# Damping time from switching times

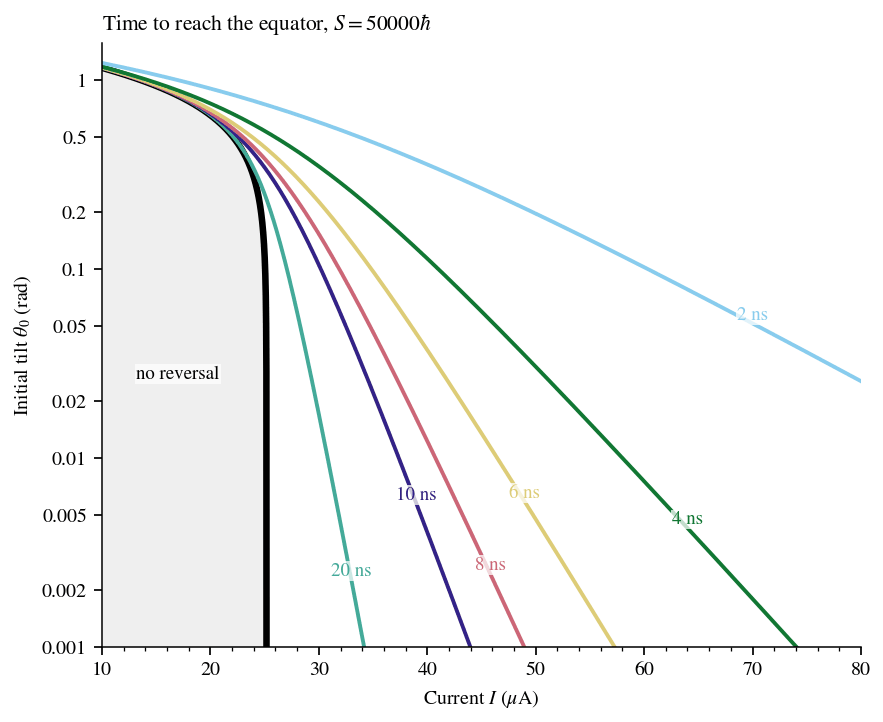

The **damping time** of a magnetic layer is the time in which a small tilt of its magnetization shrinks by a factor e when no current flows. It can be estimated from switching times under current.

The example is the free layer of a perpendicular magnetic tunnel junction, modelled as a single rigid magnetization without thermal fluctuations and with constant spin-torque efficiency. The tilt $\theta_0$ is measured from the film normal. Each coloured curve joins the starting tilts and currents from which the magnetization reaches the equator, $\theta = 90^\circ$, in the same time.

**Growth at fixed current.** A vertical line on the figure follows the motion at one current. A layer that starts on the 10 ns curve has 6 ns left when its tilt has grown to the value on the 6 ns curve. At 40 μA these two tilts are about 0.004 and 0.037 rad, so the growth rate is

$$
g \approx \frac{\ln(0.037/0.004)}{4\ \text{ns}} \approx 0.56\ \text{ns}^{-1}.
$$

The final swing to the equator is common to both starts and drops out of the difference. Along the same vertical line, the curves for 4, 6, 8 and 10 ns are almost evenly spaced. On a logarithmic tilt axis, this is the mark of exponential growth.

**From growth to damping.** For small tilts, spin torque contributes a growth rate proportional to the current $I$, while damping subtracts a constant rate $1/\tau$. The two cancel at the critical current $I_c$, which gives

$$
g = \frac{1}{\tau}\left(\frac{I}{I_c}-1\right), \qquad
\tau = \frac{I/I_c-1}{g}.
$$

At $I=0$ the rate is $-1/\tau$, so $\tau$ is the damping time. The value of $I_c$ is read at the foot of the black boundary, where it runs vertically. Inserted with $I=40$ μA and the growth rate above, it gives a damping time of just over one nanosecond.

The upper part of the boundary is unsuitable for this reading. There it bends towards lower currents, because the damping torque weakens relative to the spin torque as the tilt increases.

**Dependence on the layer's spin.** The damping time belongs to the stated spin angular momentum, $S=50000\hbar$. With the energy barrier, damping constant and spin-torque efficiency unchanged, doubling $S$ doubles $\tau$ and every switching time. The black boundary stays where it is: a larger spin responds more slowly to both torques, but their balance is unchanged.